1. Premises and conventions

I work in Hartree atomic units, with lengths in bohr and energies in hartree, and with nonrelativistic electrons that repel each other by the Coulomb law. The vector r is the position of a reference electron, the vector s leads from it to a second point, and u = |s|. Integrals without limits run over all space.

The state is a single Slater determinant of N orthonormal spin orbitals. I take it to be collinear: each orbital has spin σ = ↑ or ↓ along one common axis. The spatial orbitals φ_iσ are bounded and continuous. For each spin I define the density matrix and the density by

  γ_σ(r,r′) = Σ_i φ_iσ(r) φ_iσ*(r′),  n_σ(r) = γ_σ(r,r).  (1)

The total density is n = n↑ + n↓ and the spin polarisation is ζ = (n↑ − n↓)/n.

The pair density P(r,r′) is summed over spins and normalised to N(N − 1), so that the mean repulsion is V_ee = ½ ∫d³r ∫d³r′ P(r,r′)/|r − r′|. For any state, and wherever n(r) > 0, I define the hole around an electron at r by

  P(r,r+s) = n(r) [n(r+s) + n_hole(r,s)].  (2)

Inserting this in V_ee separates off the Hartree energy J, the classical repulsion of the density with itself:

  V_ee = J + ½ ∫d³r n(r) ∫d³s n_hole(r,s)/u.  (3)

The hole of the determinant is the exchange hole n_x, and the second term of (3) is then the exchange energy E_x.

2. Three properties of the hole of a determinant

By the Slater–Condon rule for a two-body operator, each ordered pair (a,b) of occupied spin orbitals contributes to P a direct term |φ_a(r)|² |φ_b(r′)|². If the two spins are equal, it also contributes an exchange term −φ_a(r) φ_a*(r′) φ_b*(r) φ_b(r′). For a = b the two terms cancel, so I may sum over all pairs without restriction. The sums then factorise:

  P(r,r′) = n(r) n(r′) − Σ_σ |γ_σ(r,r′)|².

Comparison with (2) and (3) gives

  n_x(r,s) = −Σ_σ |γ_σ(r,r+s)|² / n(r),  (4)

  E_x = ½ ∫d³r n(r) ∫d³s n_x(r,s)/u.  (5)

The numerator in (4) is a sum of squared moduli, which fixes the sign:

  n_x(r,s) ≤ 0.  (A)

To integrate the hole I expand the square and use orthonormality:

  ∫d³r′ |γ_σ(r,r′)|² = Σ_ij φ_iσ(r) φ_jσ*(r) ∫d³r′ φ_iσ*(r′) φ_jσ(r′) = Σ_i |φ_iσ(r)|² = n_σ(r).

Summing over spins and dividing by n(r), I find that the hole lacks one electron, wherever the reference electron is:

  ∫d³s n_x(r,s) = −1.  (B)

At s = 0 the density matrix equals n_σ. With n↑ = n(1 + ζ)/2 and n↓ = n(1 − ζ)/2, the on-top value is

  n_x(r,0) = −(n↑² + n↓²)/n = −n(1 + ζ²)/2.  (C)

No form of the orbitals was used, so (A), (B) and (C) hold for any collinear determinant. In particular, the on-top value is fixed by the two spin densities at the point r.

3. The part of the hole that enters the energy

The kernel 1/u in (5) depends neither on the direction of s nor on r. I can therefore do those two integrations first; the integrand has one sign, so Tonelli's theorem allows the change of order. I define the spherical and system average of the hole, and call its depth h:

  ⟨n_x⟩(u) = −h(u) = (1/N) ∫d³r n(r) ∫(dΩ/4π) n_x(r,s),  (6)

where Ω is the direction of s. With d³s = u² du dΩ, equation (5) becomes

  E_x = −2πN ∫₀^∞ u h(u) du.  (7)

Two holes with the same average thus have the same energy, however they differ in direction or from point to point.

Averaging (A), (B) and (C) gives three conditions on h, and (4) supplies a fourth. The Cauchy–Schwarz inequality applied to (1) gives |γ_σ(r,r′)|² ≤ n_σ(r) n_σ(r′), and this product is at most ½[n_σ(r)² + n_σ(r′)²]. Setting r′ = r + s and integrating over r at fixed s, I get ∫d³r |γ_σ(r,r+s)|² ≤ ∫d³r n_σ². The averaged hole is therefore nowhere deeper than at the origin. Altogether,

  0 ≤ h(u) ≤ h₀,  4π ∫₀^∞ u² h(u) du = 1,  h(0) = h₀ = (1/N) ∫d³r (n↑² + n↓²).  (8)

The reduction to an average extends to exchange and correlation together. Suppose that for each coupling λ between 0 and 1 there is a ground state with repulsion λ/u and the given spin densities, that it varies smoothly with λ, and that at λ = 0 it is my determinant, the Kohn–Sham state. The adiabatic connection theorem then gives E_xc in the form (5), with n_x replaced by the λ average of the holes (2). The kernel is unchanged, so E_xc too depends on its hole through the spherical and system average alone. For each of these states P integrates over r′ to (N − 1) n(r), so each hole integrates to −1. By (B), the correlation hole, which is the λ-averaged hole minus n_x, integrates to zero.

4. The hole of the uniform gas

I take electrons on a uniform neutralising background in a periodic box of volume V. The determinant consists of the plane waves exp(ik·r)/√V with |k| < k_σ. In the limit of large V at fixed densities, (1/V) Σ_k becomes ∫d³k/(2π)³, and counting the states gives

  n_σ = k_σ³/(6π²).  (9)

The directional average of exp(−ik·s) is sin(ku)/(ku). The density matrix therefore depends on the distance u alone:

  γ_σ(u) = (1/(2π²u)) ∫₀^k_σ k sin(ku) dk = (sin x − x cos x)/(2π²u³),  x = k_σ u,

where the last step is an integration by parts. I introduce the spherical Bessel functions j₀(x) = (sin x)/x and j₁(x) = (sin x − x cos x)/x². Using (9),

  γ_σ(u) = n_σ f(k_σ u),  f(x) = 3 j₁(x)/x.  (10)

Inserting this in (4) gives the hole at any polarisation:

  n_x(u) = −Σ_σ (n_σ/n) n_σ f(k_σ u)².  (11)

I read (11) as the mean of two holes −n_σ f(k_σ u)², weighted by the probability n_σ/n that the reference electron has spin σ. For ζ = 0 both Fermi wave numbers equal k_F = (3π²n)^(1/3), and

  n_x(u) = −(n/2) f(k_F u)² = −(9n/2) [j₁(k_F u)/(k_F u)]².  (12)

Since I have taken an infinite-volume limit, I verify (A), (B) and (C) on the result itself.

Sign and on-top value. Expression (11) is non-positive by inspection. By construction f is the mean of cos(k·s) over the Fermi sphere, so f² ≤ 1. The series sin x − x cos x = x³/3 − x⁵/30 + … gives

  f(x)² = 1 − x²/5 + O(x⁴).  (13)

Hence n_x(0) = −(n↑² + n↓²)/n, which is (C), and the hole has no term linear in u.

Normalisation. Differentiating the definitions gives j₀′ = −j₁ and j₁′ = j₀ − 2j₁/x. From these follow two identities:

  d/dx (j₀² + j₁²) = −4j₁²/x,  d/dx [x(j₀² + j₁²)] = j₀² − 3j₁².  (14)

Let q(X) be the charge missing from the hole of spin σ within the radius u = X/k_σ. By (9) and (10),

  q(X) = (4πn_σ/k_σ³) ∫₀^X x² f² dx = (6/π) ∫₀^X j₁² dx.

The second identity in (14) turns the last integral into one third of ∫₀^X j₀² dx − X(j₀² + j₁²). An integration by parts gives ∫₀^X j₀² dx = Si(2X) − X j₀², where Si(y) = ∫₀^y (sin t)/t dt. Thus

  q(X) = (2/π) {Si(2X) − X [2j₀(X)² + j₁(X)²]}.  (15)

As X → ∞, Si(2X) tends to π/2 and the second term vanishes as 1/X, so q → 1. The weights n_σ/n add up to 1, and (11) integrates to −1. This is (B).

Energy. In a uniform system (5) says that the exchange energy per electron is ε_x = ½ ∫d³s n_x(u)/u. For the hole of spin σ, the part that comes from within the radius X/k_σ is

  −(2πn_σ/k_σ²) ∫₀^X x f² dx = −(3k_σ/π) ∫₀^X (j₁²/x) dx.

The first identity in (14), with j₀(0) = 1 and j₁(0) = 0, does this integral. The part is

  −(3k_σ/4π) w(X),  w(X) = 1 − j₀(X)² − j₁(X)².  (16)

Here and below 3k_σ/4π means 3k_σ/(4π). Since w → 1 as X → ∞, and k_σ = k_F (1 ± ζ)^(1/3) for the two spins, the weighted sum is

  ε_x = −(3/4π) Σ_σ n_σ k_σ/n = −(3k_F/4π) [(1 + ζ)^(4/3) + (1 − ζ)^(4/3)]/2.  (17)

For the unpolarised gas this is ε_x = −3k_F/(4π).

Tail. I write f² = (9/x⁴) [cos x − (sin x)/x]² and use the double-angle formulas:

  f(x)² = (9/(2x⁴)) [1 + cos 2x − 2(sin 2x)/x + (1 − cos 2x)/x²].  (18)

The hole of each spin vanishes where x = k_σ u is a positive root of tan x = x, so a power law can describe its tail just as an average over the oscillation. Over one period, of length π in x, the mean of the bracket tends to 1 as x → ∞. For (12) this gives

  n_x(u) ≈ −(9n/4)/(k_F u)⁴  (large u, averaged over a period).  (19)

Inserting (18) in the integral for q shows that the charge outside X is 1 − q ≈ 3/(πX). By (16), the fraction of the energy from outside X is 1 − w ≈ 1/X². The tail thus holds a larger share of the charge than of the energy.

5. What the local approximation inherits

I return to an inhomogeneous determinant. The local spin density approximation (LSDA, label L) gives the electron at r the hole of a uniform gas that has the spin densities found at r:

  n_x^L(r,s) = −Σ_σ n_σ(r)² f(k_σ(r) u)² / n(r),  k_σ(r) = [6π² n_σ(r)]^(1/3).  (20)

The densities in (20) do not depend on s. At each fixed r, every integral over s is therefore one that I did in section 4. In particular, (5) and (17) give

  E_x^L = ∫d³r n ε_x(n,ζ) = −(3/4π) Σ_σ ∫d³r n_σ k_σ,  (21)

which is the LSDA exchange functional.

For the same reason (20) is non-positive and integrates to −1 at each r. Its on-top value is −n(1 + ζ²)/2 with the local n and ζ, which by (C) equals the on-top value of the determinant itself. None of these three statements requires the density to vary slowly.

The local density approximation without spin (LDA) uses (12) in place of (11). It inherits (A) and (B), but its on-top value −n/2 agrees with (C) just where ζ = 0. For a fully polarised density its on-top value is half that of (C), and by (17) its exchange energy is 2^(−1/3) times the LSDA value.

The hole (20) is already spherical, and its system average has the depth

  h_L(u) = (1/N) Σ_σ ∫d³r n_σ(r)² f(k_σ(r) u)².  (22)

Because 0 ≤ f² ≤ 1 and f(0) = 1, and because (20) is normalised, h_L satisfies all the conditions (8), with the same h₀ as the determinant.

These shared conditions put the same bound on both energies. I define a radius R by (4π/3) R³ h₀ = 1, and a step function b(u) equal to h₀ for u < R and to zero beyond. For any h that obeys (8), the factors b − h and 1/u − 1/R are both non-negative inside R and both non-positive outside. Hence

  ∫₀^∞ 4πu² (b − h)(1/u − 1/R) du ≥ 0.

The term in 1/R drops out because b and h have the same normalisation. What remains is ∫₀^∞ 4πu h du ≤ 2πh₀R² = 3/(2R), and (7) gives

  −3N/(4R) ≤ E_x < 0,  −3N/(4R) ≤ E_x^L < 0.  (23)

To locate the difference between the two energies I define the charge missing within a distance u, and the energy gathered within that distance:

  Q(u) = 4π ∫₀^u t² h(t) dt,  E(u) = −2πN ∫₀^u t h(t) dt.  (24)

For the LSDA hole, (15) and (16) reduce these to integrals over the density:

  Q_L(u) = (1/N) Σ_σ ∫d³r n_σ q(k_σ u),  E_L(u) = −(3/4π) Σ_σ ∫d³r n_σ k_σ w(k_σ u).  (25)

Equation (7) reads E_x = −(N/2) ∫₀^∞ Q′(u) du/u. I integrate by parts. The boundary term Q/u vanishes at the origin because Q ≤ (4π/3) h₀u³, and at infinity because Q ≤ 1. Subtracting the results for the two holes gives

  E_x^L − E_x = (N/2) ∫₀^∞ [Q(u) − Q_L(u)] du/u².  (26)

The common on-top value cancels the u³ term of Q − Q_L at small u, and the common normalisation makes Q − Q_L vanish at large u. The LSDA exchange error comes from placing the same unit of missing charge at different distances.

6. Illustration: the hydrogen atom

I take one electron with spin ↑ bound to a fixed point nucleus of unit charge. From here on r also denotes the distance from the nucleus. The ground state is the orbital φ = e^(−r)/√π, so n = e^(−2r)/π, N = 1 and ζ = 1. This state is itself a determinant, so (4) gives the exact hole, which I label H:

  n_x^H(r,s) = −n(r+s).

By (2) the pair density vanishes, as it must for one electron, and by (3) the exchange energy is −J. This hole stays centred on the nucleus wherever the electron is, whereas the LSDA hole is centred on the electron.

The exact average. By (6), h_H(u) is the overlap ∫d³r n(r) n(r+s) of two densities whose centres are u apart; it does not depend on the direction of s. Let r₁ and r₂ be the distances from the two centres. I use spheroidal coordinates μ = (r₁ + r₂)/u ≥ 1 and ν = (r₁ − r₂)/u between −1 and 1. After integration over the azimuth the volume element is 2π (u³/8)(μ² − ν²) dμ dν, and the product of densities is e^(−2uμ)/π². Integrating over ν and then over μ gives

  h_H(u) = (u³/(2π)) ∫₁^∞ (μ² − 1/3) e^(−2uμ) dμ = (1/(8π)) (1 + 2u + 4u²/3) e^(−2u).  (27)

The integrals (24) are then elementary:

  Q_H(u) = 1 − (1 + 2u + 2u² + 7u³/6 + u⁴/3) e^(−2u),

  E_H(u) = −(5/16) [1 − (1 + 2u + 8u²/5 + 8u³/15) e^(−2u)].  (28)

At large u they give a missing charge of 1 and E_x = −5/16.

The LSDA average. The local Fermi wave number of the occupied spin is k(r) = k₀ e^(−2r/3), with k₀ = (6π)^(1/3) = 2.661 bohr⁻¹. Equation (22) becomes

  h_L(u) = (4/π) ∫₀^∞ r² e^(−4r) f(k₀u e^(−2r/3))² dr.  (29)

All the moments I need follow from ∫d³r e^(−ar) = 8π/a³:

  ∫d³r n² = 1/(8π),  ∫d³r n k = 27k₀/64,

  ∫d³r n²k² = 27k₀²/(512π),  ∫d³r n²/k⁴ = 27/(8πk₀⁴).

The first shows that h_L(0) = h_H(0) = 1/(8π) = 0.0398 bohr⁻³, as (8) requires. The second, inserted in (21), gives

  E_x^L = −81k₀/(256π) = −0.2680 hartree,  against  E_x = −0.3125 hartree.  (30)

The LSDA value is too small in magnitude by 14.2 percent, and it leaves J + E_x^L = 0.0445 hartree of the Hartree energy uncancelled. The LDA without spin gives −0.2127 hartree. The radius in (23) is R = 6^(1/3) bohr, so the common lower bound is −0.4127 hartree, and both values in (30) respect it.

Short range. I expand (27) directly, and (29) by means of (13) and the third moment:

  8π h_H = 1 − (2/3)u² + …,  8π h_L = 1 − (27k₀²/320)u² + ….  (31)

The LSDA coefficient is 0.598, less than 2/3. The curvature is therefore not inherited, and just outside the origin the LSDA hole is the deeper one.

Long range. By (18), u⁴h_L is the integral over space of (9/2) n²/k⁴ times the bracket of (18), taken at x = k(r)u. The weight n²/k⁴ is integrable. The last two terms of the bracket are bounded and tend to zero at each r, so they drop out as u → ∞ by dominated convergence. The term cos 2ku drops out by the Riemann–Lebesgue lemma, because k(r) is strictly monotonic and can serve as the variable of integration. The system average thus removes the oscillation, and the fourth moment gives

  h_L(u) → A/u⁴,  A = 243/(16πk₀⁴) = 0.0964 bohr.  (32)

The exact average (27) decays exponentially, so the LSDA hole is also the deeper one at large distance.

The whole range. I evaluate (27) and (28) directly, and (29) and (25) by quadrature. Distances are in bohr and energies in hartree, and the depths are divided by their common on-top value h₀.

  u     h_H/h₀    h_L/h₀    Q_H      Q_L      E_H(u)    E_L(u)
  0.5   0.85839   0.86164   0.0190   0.0191   -0.0289   -0.0290
  1     0.58645   0.55545   0.1203   0.1183   -0.0954   -0.0943
  2     0.18926   0.12152   0.4933   0.4135   -0.2228   -0.1974
  3     0.04710   0.02852   0.7930   0.5910   -0.2848   -0.2342
  6     0.00037   0.00193   0.9953   0.7931   -0.3121   -0.2594

The LSDA hole is deeper at 0.5 bohr, shallower at 1, 2 and 3 bohr, and deeper again at 6 bohr. Beyond 6 bohr it still holds 20.7 percent of its charge, against 0.47 percent for the exact hole. Normalisation makes the charge absent at intermediate distances reappear farther out, where the kernel 1/u gives it less weight. Distances below 3 bohr contribute 0.0506 hartree to E_x^L − E_x, and all larger distances together contribute −0.0061 hartree, which leaves the positive difference 0.0445 hartree.

The two holes nearly coincide at short range, but the LSDA hole then falls below the exact peak and makes up the deficit in a long tail. The figure shows this for the hydrogen atom through Q′(u) = 4πu²h(u), the missing charge per unit distance, from (27) and (29). Taken out to infinity, each curve encloses unit area, and the same area weighted by −1/(2u) is the exchange energy of that hole.

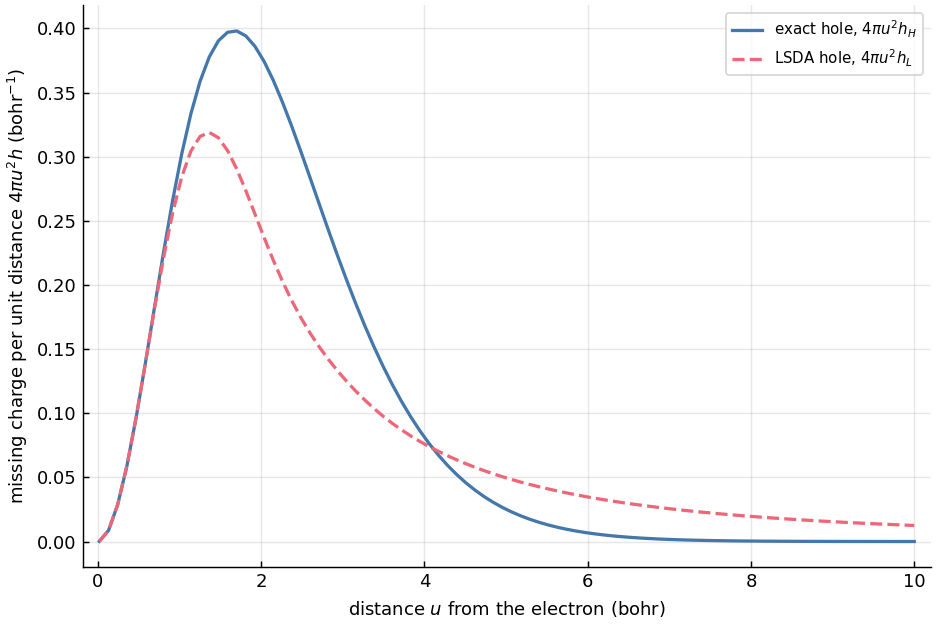

Finally I compare the holes before averaging. For an electron 1 bohr from the nucleus, the exact hole at the nucleus has the depth n(0) = 0.318 bohr⁻³. The LSDA hole (20) at the same point has the depth n(r) f(k(r) r)² = 0.0293 bohr⁻³, smaller by a factor of 10.8. By (7) such pointwise differences reach the energy through the average h alone. The two averages share their sign, their normalisation and their on-top value, and the ratio of the energies is E_x^L/E_x = 0.858.